Appendix: The constant-velocity assumption behind electron translation factors

**Result and premises**

One active electron of mass m moves in a local potential, with electronic Hamiltonian h, real eigenstates φ_j and energies E_j. The internuclear vector R points from H to Li along z. The radial coupling is D_jk = ⟨φ_j|∂φ_k/∂R⟩, with the electron coordinate held fixed relative to the chosen origin.

Moving that origin by sR along the axis adds s⟨j|∂/∂z|k⟩ to D_jk. Since [h, z] = −(ħ²/m) ∂/∂z, the change is

ΔD_jk = s (m/ħ²)(E_k − E_j) z_jk, with z_jk = ⟨j|z|k⟩.

For an isolated Li atom D_jk vanishes when the origin is the Li nucleus. With the origin at the nuclear centre of mass, Li sits at X = ηR, where η = M_H/(M_H + M_Li). Then s = −η, and 2s and 2p₀ (the 2p state with m_l = 0 along z) stay coupled however large R becomes. The translation factor

exp(i m u z/ħ − i m u² t/(2ħ)), with u = dX/dt,

removes this coupling. The assumption examined here is that u is constant.

**Where the assumption enters**

Let the Li nucleus follow a prescribed head-on path X(t), the same for both electronic states. The electron's direct interaction with H is left out, so that what follows is the effect of the motion alone. For variable u the phase becomes

θ = m u z/ħ − (1/ħ) ∫ (m u²/2) dt.

Insert ψ = exp(iθ) χ(ζ, t), with ζ = z − X and the transverse coordinates suppressed, into the time-dependent Schrödinger equation. The time derivative acting on θ gives −m (du/dt) z + m u²/2, and acting on the moving argument ζ it gives −iħu ∂/∂ζ. The kinetic energy produces the same terms m u²/2 and −iħu ∂/∂ζ, which cancel. What is left is

iħ ∂χ/∂t = [h + m (du/dt)(X + ζ)] χ.

For constant u the last term is absent and the cancellation holds to every order in u. For variable u, the part with X is a phase common to all states. The part with ζ is the first correction: an inertial coupling m (du/dt) ζ_jk.

**What the correction does**

Write ħω = E_2p − E_2s and d = ⟨2p₀|ζ|2s⟩. To first order in d, an atom that starts in 2s acquires the 2p₀ amplitude

b = −(i m d/ħ) ∫ (du/dt) exp(iωt) dt.

Without the translation factor, the amplitude is

c = −(m ω d/ħ) ∫ u exp(iωt) dt.

Integration by parts from t₀ to t gives

c = b + (i m d/ħ)[u exp(iωt)] between t₀ and t.

The boundary term is the spurious part. During the approach at constant relative speed v it oscillates with the largest modulus c_max = 2mηvd/ħ. The inertial part b survives in both descriptions.

**A closed form**

Take the model repulsion U(R) = A exp(−R/L), reduced mass μ and collision energy E = μv²/2. The head-on path has

dR/dt = v tanh(vt/2L), d²R/dt² = (v²/2L) sech²(vt/2L).

Using ∫ sech²(y) exp(iky) dy = πk/sinh(πk/2) over all y, with k = 2ωL/v, the amplitude after the collision is

|b| = c_max · q/sinh q, with q = πωL/v.

As q → 0, a sudden reversal, |b| tends to c_max. For large q the factor tends to 2q exp(−q), because q/sinh q = 2q exp(−q)/(1 − exp(−2q)).

**Size for Li + H**

The masses are 1.008 amu for H and 7.016 amu for Li, so η = 0.126. The model parameters are assumed: ħω = 1.8 eV, d = 1.25 Å and L = 0.5 Å. The collision energy is 100 eV.

In the outer region, where U = 0.1 eV, the coupling removed by the translation factor is mη|dR/dt|ωd = 36.1 meV. The inertial coupling is mηUd/(μL) = 0.0195 meV. Their ratio is |d²R/dt²|/(ω|dR/dt|) = 5.41 × 10⁻⁴, in which η and d cancel.

Over the whole model collision q = 2.90 and c_max = 0.0401. The inertial amplitude is |b| = 0.0128, a fraction 0.319 of c_max, and the corresponding 2p₀ probability is 1.64 × 10⁻⁴. At 25 eV, q rises to 5.81, the fraction falls to 0.0349 and the probability to 4.92 × 10⁻⁷.

The modulus of the 2p₀ amplitude is plotted against the collision energy E for the inertial part, |b|, and for the spurious part at its largest, c_max, with ħω = 1.8 eV, d = 1.25 Å and L = 0.5 Å held fixed. Towards low energy |b| drops away steeply from c_max, while towards high energy the two curves draw together.

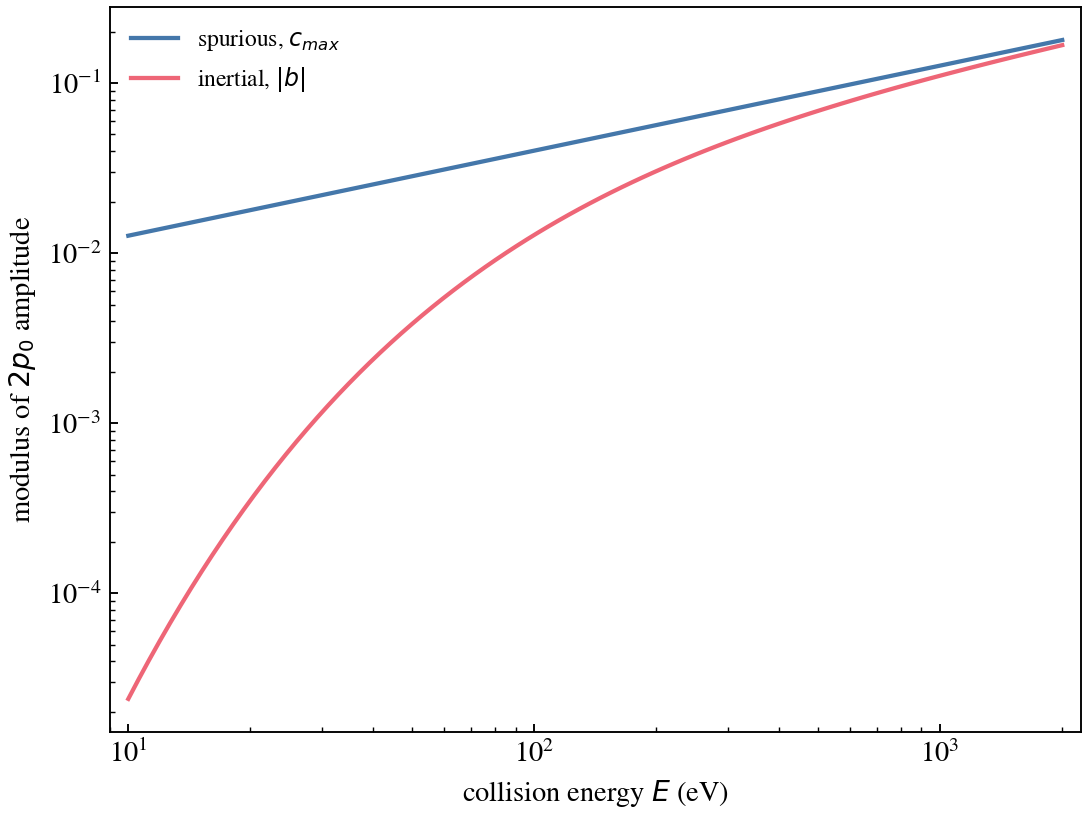

These probabilities belong to the inertial term of the model, not to the total excitation in Li + H, since the direct interaction with H was left out. Within the model, the constant-velocity factor leaves a small coupling in the outer region, and the excitation that this coupling builds up through the turning point is suppressed exponentially once ωL/v is large.